Question: How does the absorption spectrum give the polarisability at imaginary frequency, and what is its tail?

I have met the formula α(iξ) = (c/(2π²)) ∫ σ(ω) dω/(ω² + ξ²), in atomic units, where σ is the photoabsorption cross-section. What does a response at an imaginary frequency mean, and where does the factor c/(2π²) come from? Why should the result be real, positive and decreasing when the spectrum is full of resonances?

I would also like to know the area under the curve and its form at large ξ. For the dipole I expect the number of electrons divided by ξ². What replaces the number of electrons for the quadrupole polarisability, say of a Li atom, and how large must ξ be before that tail applies?

Answer

An imaginary frequency describes a perturbation that grows exponentially in time. The response to it and the absorption of light are built from the same matrix elements, so we can compute both and eliminate the matrix elements between them.

1. Premises and conventions

(a) Atomic units are used: ħ = mₑ = e = 4πε₀ = 1, and c is the speed of light in these units. The atom has N nonrelativistic electrons and a nucleus fixed at the origin. Its Hamiltonian is

H = −½ Σ_i ∇_i² + V(r₁, …, r_N),

where V is a real, spin-independent function of the electron positions.

(b) The atom starts in its ground state |0⟩, with wavefunction ψ₀ and energy E₀. No operator below acts on spin, so we fix the spin quantum numbers. With these fixed, the ground state is taken to be nondegenerate, to decay exponentially at large distance, and to lie below all other states by a gap:

ω_n = E_n − E₀ ≥ ω_min > 0.

The symbol Σ_n means a sum over the excited bound states plus an integral over the continuum. Plain brackets ⟨…⟩ denote a ground-state expectation value.

(c) The perturbation is −F(t)Q_L, with the multipole operator

Q_L = Σ_i r_i^L P_L(cos θ_i), L ≥ 1,

where P_L is a Legendre polynomial. Thus Q₁ = Σ_i z_i and Q₂ = Σ_i (3z_i² − r_i²)/2. We work to first order in F. The polarisability α_L is the induced change in the expectation value of Q_L divided by F. For L = 1 the electronic dipole moment is −Q₁ and the electric field along z is −F. The two signs cancel, so α₁ is the dipole polarisability along z.

(d) Absorption is treated in the electric dipole approximation and to lowest order in the intensity, for light polarised along z.

2. The response to a growing perturbation

Putting ω = iξ with ξ > 0 in the time factor exp(−iωt) gives exp(ξt). So take F(t) = F₀ exp(ξt), which vanishes in the remote past, and write the state as

|ψ(t)⟩ = exp(−iE₀t) [ |0⟩ + Σ_n a_n(t)|n⟩ ].

The first-order change in the coefficient of |0⟩ is a phase, which cancels from expectation values and is left out. With Q_n0 = ⟨n|Q_L|0⟩, projecting the Schrödinger equation on |n⟩ gives, to first order,

i da_n/dt = ω_n a_n − F(t) Q_n0.

The solution that vanishes in the remote past is proportional to exp(ξt). Then da_n/dt = ξa_n, and

a_n = F(t) Q_n0/(ω_n − iξ).

The induced change in the expectation value of Q_L is 2 Re Σ_n a_n Q_n0*, where the star denotes the complex conjugate. Dividing by F(t),

α_L(iξ) = 2 Re Σ_n |Q_n0|²/(ω_n − iξ).  (1)

The real part of 1/(ω_n − iξ) is ω_n/(ω_n² + ξ²). Define the oscillator strengths of order L and their moments by

f_n = 2ω_n |Q_n0|², S_L(k) = Σ_n f_n ω_n^k.  (2)

Each L has its own set of f_n. Equation (1) becomes

α_L(iξ) = Σ_n f_n/(ω_n² + ξ²).  (3)

Since the initial state is the ground state, every ω_n is positive and every f_n is non-negative. At ξ = 0, equation (3) gives the static polarisability, α_L(0) = S_L(−2).

3. Replacing the oscillator strengths by the cross-section

Now take L = 1 and a real oscillating field, F(t) = F₀ cos ωt. The part of the perturbation that drives upward transitions is −(F₀/2)Q₁ exp(−iωt). By Fermi's golden rule, the transition rate into |n⟩ is

2π (F₀/2)² |Q_n0|² δ(ω − ω_n) = (π/2) F₀² |Q_n0|² δ(ω − ω_n).

Each transition takes the energy ω_n from the field. Multiplying by ω_n, summing over n and using (2), the absorbed power is

(π/4) F₀² Σ_n f_n δ(ω − ω_n).

The cycle-averaged intensity of the wave is ε₀cF₀²/2, which is cF₀²/(8π) in atomic units. The cross-section is the absorbed power divided by the intensity:

σ(ω) = (2π²/c) Σ_n f_n δ(ω − ω_n).  (4)

Divide (4) by ω² + ξ² and integrate over positive ω. Each delta function replaces ω by ω_n, and the sum in (3) appears, multiplied by 2π²/c. Hence

α₁(iξ) = (c/(2π²)) ∫₀^∞ σ(ω) dω/(ω² + ξ²).  (5)

This is the formula you asked about. The integral runs over the discrete lines as well as the ionisation continuum, and the prefactor undoes the 2π²/c in (4). The dipole cross-section determines α₁. For higher L we continue with (3) and the oscillator strengths of Q_L.

4. Real, positive and decreasing

Section 6 shows that S_L(0) = Σ_n f_n is finite and positive. Each term of (3) is real and lies between 0 and f_n/ω_min², so the sum converges uniformly in ξ. At least some of the f_n are nonzero, so α_L(iξ) is real and positive.

Differentiating term by term,

dα_L(iξ)/dξ = −2ξ Σ_n f_n/(ω_n² + ξ²)² < 0 for ξ > 0.  (6)

This step is allowed because 2ξω_n ≤ ω_n² + ξ², so that each differentiated term is bounded in magnitude by f_n/ω_min³.

The resonances are recovered by replacing ξ² with −ω², which turns the denominators into ω_n² − ω². These vanish at real frequencies. On the imaginary axis every denominator is at least ω_min², and each resonance contributes a smooth curve that falls from its maximum at ξ = 0.

5. The area under the curve

For one term, the substitution ξ = ω_n tan u gives

∫₀^∞ dξ/(ω_n² + ξ²) = π/(2ω_n).

All terms are non-negative, so Tonelli's theorem lets us exchange the sum and the integral:

∫₀^∞ α_L(iξ) dξ = (π/2) Σ_n f_n/ω_n = (π/2) S_L(−1).  (7)

By (2), S_L(−1) = 2 Σ_n |Q_n0|². Completeness of the states, with the ground-state term subtracted, turns this into

∫₀^∞ α_L(iξ) dξ = π (⟨Q_L²⟩ − ⟨Q_L⟩²).  (8)

The area is therefore π times the ground-state variance of the multipole moment. For the dipole, (4) shows that it also equals (c/(4π)) ∫₀^∞ σ(ω) dω/ω.

6. The tail

Multiply (3) by ξ²:

ξ² α_L(iξ) = Σ_n f_n ξ²/(ω_n² + ξ²).

Each factor ξ²/(ω_n² + ξ²) rises towards 1 as ξ grows. By the monotone convergence theorem, ξ²α_L(iξ) rises to the limit S_L(0).

To evaluate that limit, let g be a real function of the positions, symmetric in the electrons, for which the integrals below converge. The potential commutes with g, and (H − E₀)ψ₀ = 0, so the product rule gives

(H − E₀)gψ₀ = −Σ_i [ ½(∇_i²g)ψ₀ + ∇_i g·∇_i ψ₀ ].  (9)

Multiply by gψ₀* and integrate over all coordinates. The left side is real, so we may take the real part of the right side, whose integrand is then −½ Σ_i g ∇_i·(|ψ₀|² ∇_i g). Integrate this by parts; the surface term vanishes because ψ₀ decays exponentially. On the left, insert the complete set of states. The result is

2 Σ_n ω_n |⟨n|g|0⟩|² = ⟨Σ_i |∇_i g|²⟩.  (10)

For g = Q_L the left side is S_L(0). On the right, each electron contributes a radial and an angular part:

|∇(r^L P_L)|² = r^(2L−2) [ L² P_L² + (dP_L/dθ)² ].

This is a nonzero, non-negative polynomial in x, y and z. Its expectation value is finite and positive, as section 4 required.

Now let the ground state be an S state, meaning that its total orbital angular momentum is zero. Its electron density is then spherical, and the bracket can be replaced by its average over directions. The average of P_L² is 1/(2L + 1). Legendre's equation and one integration by parts show that the average of (dP_L/dθ)² is L(L + 1) times as large. The bracket therefore averages to

[ L² + L(L + 1) ]/(2L + 1) = L.

So for an S state

S_L(0) = L ⟨Σ_i r_i^(2L−2)⟩,

α_L(iξ) ~ L ⟨Σ_i r_i^(2L−2)⟩/ξ² as ξ → ∞,  (11)

where ~ means that the ratio of the two sides tends to 1.

For L = 1 the coefficient is N, as you expected. This is the Thomas–Reiche–Kuhn sum rule, and with (4) it reads ∫₀^∞ σ dω = 2π²N/c. For L = 2 the coefficient is 2⟨Σ_i r_i²⟩: each electron is counted with twice its mean square distance from the nucleus.

7. How soon the tail applies

The numbers f_n/S_L(0) are non-negative and sum to 1, so they can serve as weights in Jensen's inequality. Suppose that S_L(2) is finite, and define two frequencies by

Ω₊² = S_L(2)/S_L(0), Ω₋² = S_L(0)/S_L(−2).

The function 1/(ω² + ξ²) is convex in the variable ω², whose weighted mean is Ω₊². The mean of the function is therefore at least 1/(Ω₊² + ξ²).

In the variable y = 1/ω² the same function is y/(1 + ξ²y), which is concave. The weighted mean of y is 1/Ω₋², so the mean of the function is at most 1/(Ω₋² + ξ²). Together,

S_L(0)/(ξ² + Ω₊²) ≤ α_L(iξ) ≤ S_L(0)/(ξ² + Ω₋²).  (12)

Let Δ = 1 − ξ²α_L(iξ)/S_L(0) be the fraction by which the polarisability falls short of its tail. Then (12) says

Ω₋²/(ξ² + Ω₋²) ≤ Δ ≤ Ω₊²/(ξ² + Ω₊²).  (13)

For a chosen tolerance ε between 0 and 1, the condition ξ ≥ Ω₊√(1/ε − 1) is sufficient for Δ ≤ ε, and ξ ≥ Ω₋√(1/ε − 1) is necessary.

8. Illustration: the quadrupole tail of a model Li atom

Represent the valence electron of Li by one electron in the potential

V(r) = −1/r + ν(ν − 1)/(2r²),

with the assumed parameter ν = 1.6. The first term is the attraction of the singly charged core, and the repulsive second term models exclusion from the core. This Hamiltonian satisfies premises (a) and (b). All numbers below are in atomic units and belong to the model.

Substitution in the radial equation shows that the reduced radial function

u₀(r) ∝ r^ν exp(−r/ν)

is an s solution with E₀ = −1/(2ν²). It has no node, so it is the ground state. Its moments are gamma-function integrals:

⟨r^k⟩ = (ν/2)^k Γ(2ν + 1 + k)/Γ(2ν + 1).

Equation (11) gives the coefficient of the tail,

S₂(0) = 2⟨r²⟩ = ν²(ν + 1)(2ν + 1) = 27.96.

In an S state ⟨Q₂⟩ = 0, and here ⟨Q₂²⟩ = ⟨r⁴⟩/5. By (8), the area under α₂(iξ) is π⟨r⁴⟩/5 = 250.9.

For the lower bound in (12) we need S₂(2). Since ∇²Q₂ = 0 and ψ₀ ∝ r^(ν−1) exp(−r/ν), equation (9) gives

(H − E₀)Q₂ψ₀ = gψ₀, with g = 2(r/ν − ν + 1) P₂(cos θ).

Thus ⟨n|g|0⟩ = ω_n Q_n0, and the left side of (10) for this g is S₂(2). The angular averages of section 6 turn the right side into

S₂(2) = (4/5) [ 1/ν² + 6⟨(1/ν − (ν − 1)/r)²⟩ ].

With ⟨1/r⟩ = 1/ν² and ⟨1/r²⟩ = 2/(ν³(2ν − 1)), the remaining expectation value is 1/(ν²(2ν − 1)). Therefore

S₂(2) = 4(2ν + 5)/(5ν²(2ν − 1)) = 1.165,

and Ω₊ = 0.204.

The whole curve can be computed from (1) without using the sum rule. The function Q₂ψ₀ has d symmetry and the reduced radial part w = r²u₀/√5, with u₀ normalised. The radial Hamiltonian for d waves is

h = −½ d²/dr² + s(s − 1)/(2r²) − 1/r,

where s is the positive root of s(s − 1) = ν(ν − 1) + 6. With x = 2r/ν, take the basis

φ_j = √(j!/Γ(j + 2s)) x^s exp(−x/2) Λ_j(x), j = 0, 1, 2, …,

in which Λ_j is the associated Laguerre polynomial of degree j and parameter 2s − 1. Laguerre's equation gives (h − E₀)φ_j = [(j + s)/ν − 1]φ_j/r. By the orthogonality and recurrence relations of these polynomials, the matrix D of h − E₀ is diagonal and the symmetric overlap matrix O is tridiagonal:

D(j, j) = (j + s)/ν − 1,

O(j, j) = ν(j + s), O(j, j + 1) = −(ν/2)√((j + 1)(j + 2s)).

Let b_j = ∫₀^∞ φ_j w dr. In this basis (1) reads α₂ = 2 Re bᵀv, where the vector v solves (D − iξO)v = b. The imaginary part of that equation gives Im v = ξD⁻¹O Re v. Inserting this in the real part,

α₂(iξ) = 2bᵀ(D + ξ²OD⁻¹O)⁻¹b.  (14)

With 20 basis functions, (14) gives the static value α₂(0) = 958.5, from which Ω₋ = 0.171. The table compares (14) with the bounds (12) and the tail (11).

ξ | lower bound | α₂(iξ) | upper bound | tail | Δ
0.1 | 541.1 | 692.1 | 713.7 | 2796 | 0.752
0.2 | 342.3 | 385.4 | 404.2 | 698.9 | 0.449
0.5 | 95.85 | 97.54 | 100.1 | 111.8 | 0.128
1.0 | 26.84 | 26.91 | 27.16 | 27.96 | 0.0373
2.0 | 6.917 | 6.920 | 6.938 | 6.989 | 0.00986

On reducing the basis to 14 functions, the largest relative change in these values of α₂ is 1.3 × 10⁻⁹. The values are positive, decrease with ξ and lie between the bounds. At ξ = 1000, equation (14) gives ξ²α₂ = 27.96, in agreement with 2⟨r²⟩. By (13), a shortfall of at most ε = 0.01 requires ξ ≥ 1.70 and is guaranteed for ξ ≥ 2.03.

The quadrupole polarisability α₂(iξ) of the model valence electron, with ν = 1.6, is plotted against ξ on logarithmic axes, together with the bounds (12) and the tail (11). It follows the upper bound near the static value, bends over around Ω₋ = 0.171 and Ω₊ = 0.204, and then approaches the tail from below, staying close to the lower bound. The vertical line marks ξ = 2.03, beyond which the shortfall is guaranteed to be at most ε = 0.01.

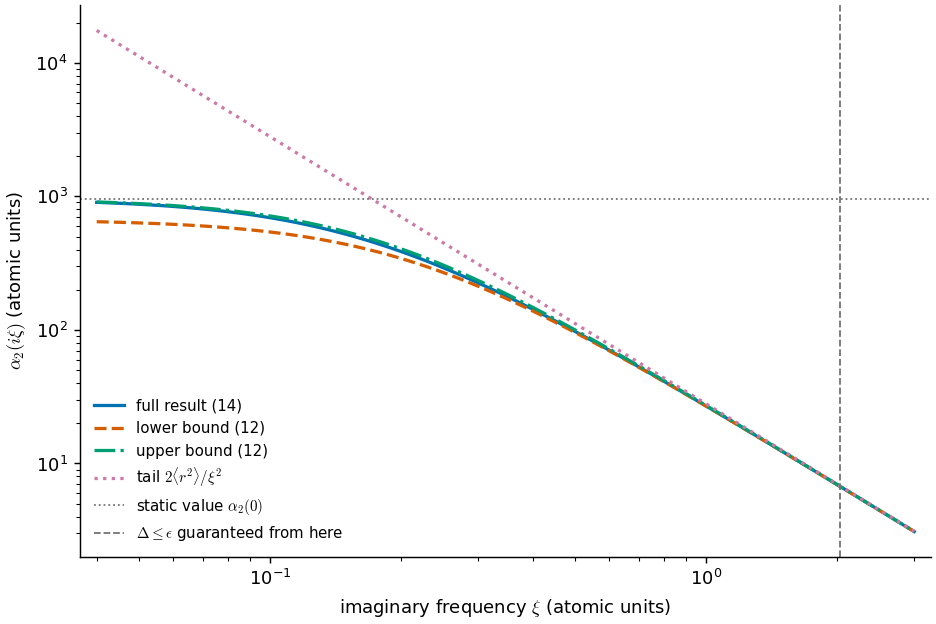

The coefficient in (11) is fixed by the electron density, so the core can be included in it by adding the core's density. Take two electrons in a 1s orbital proportional to exp(−ζr), with the assumed exponent ζ = 2.7. Each has ⟨r²⟩ = 3/ζ², and together they add 12/ζ² = 1.65 to the coefficient. The three-electron model density then gives the quadrupole tail

α₂(iξ) ~ 29.6/ξ² as ξ → ∞.

The core supplies two thirds of the dipole coefficient N = 3, but because of the weight r² it supplies 5.6 % of this quadrupole coefficient.